# Ion energy splitting and ion current

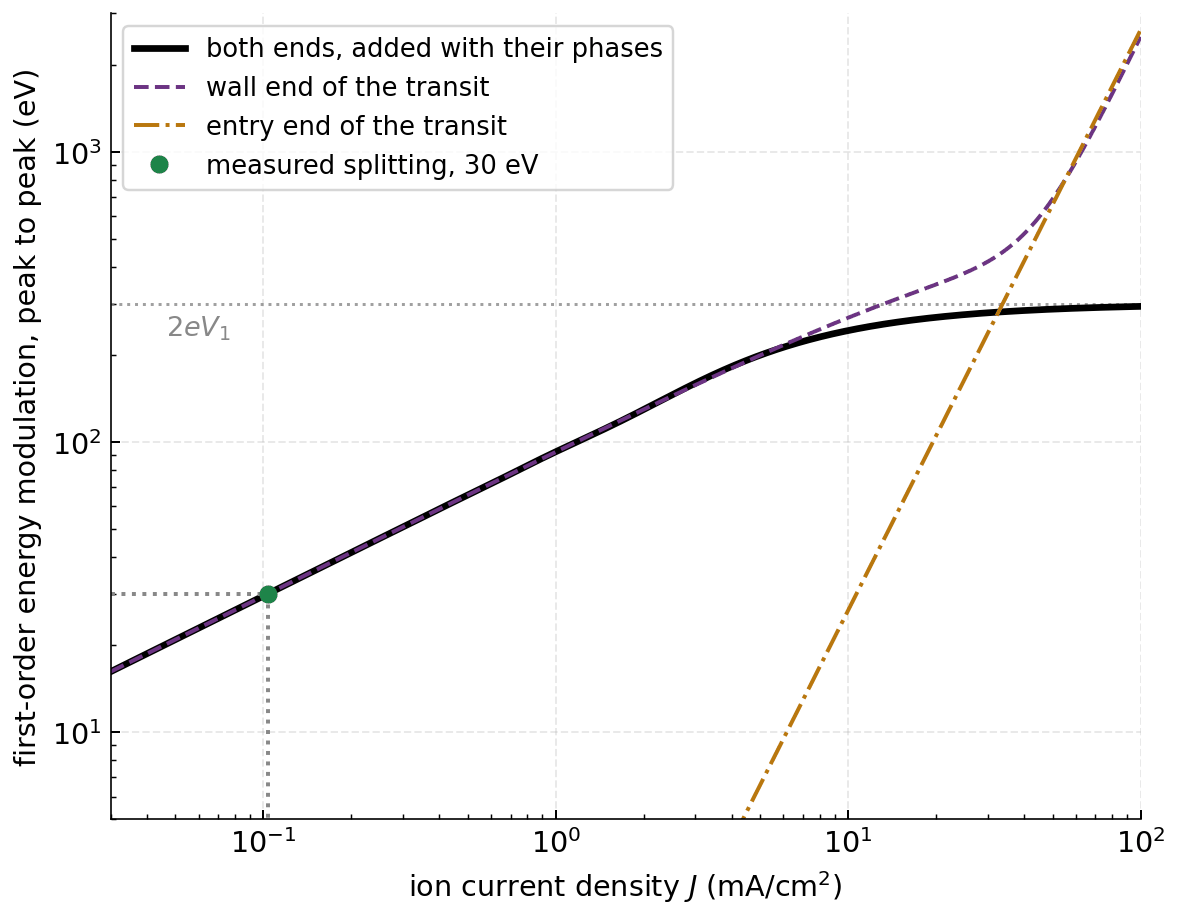

**Left, where purple lies on black.** The curves are first-order results for collisionless Ar⁺ starting at rest in a Child-law sheath, whose field keeps its shape while the voltage oscillates at 13.56 MHz (mean $V_0=200$ V, amplitude $V_1=150$ V). Follow one decade in $J$: the modulation $\Delta E$ grows about threefold, a slope of ½. The splitting scales as the inverse sheath width, the current as its inverse square. Eliminating the width gives

$$J=\frac{\varepsilon_0\omega^2V_0}{16\,v_0}\left(\frac{\Delta E}{eV_1}\right)^2,$$

with $\omega$ the angular frequency and $v_0$ the ion speed at energy $eV_0$.

**Green point.** Drop to the current axis: this is what an ammeter should find if the analyser shows 30 eV. The sheath voltage never falls below 50 V, so hardly any plasma electrons reach the electrode; its net direct current is the ion current, plus any secondary emission. A mismatch would count against the sheath model as a whole. It would not single out the field shape, although a moving electron edge is known to matter: it lowers the maximum width inferred from the same splitting by 21%.

**Black curve, last decade.** The transit shortens from about two-thirds of an rf cycle at 10 mA/cm² to one-fifth at 100. The voltage changes less and less during a crossing, so the splitting approaches its full swing, $2eV_1$, and loses its hold on the current. From 44 to 100 mA/cm² the current more than doubles, yet the splitting rises by less than 3%. On the straight stretch, a 3% rise in splitting means only 6% more current.

**Purple–orange crossing, upper right.** Read the common height $A$ here, then the black height $R$ directly below. Two equal oscillations with this resultant miss exact opposition by $2\arcsin(R/2A)\approx21^\circ$. Neither end of the transit can be read as a separate energy gain here; only their sum reaches the analyser.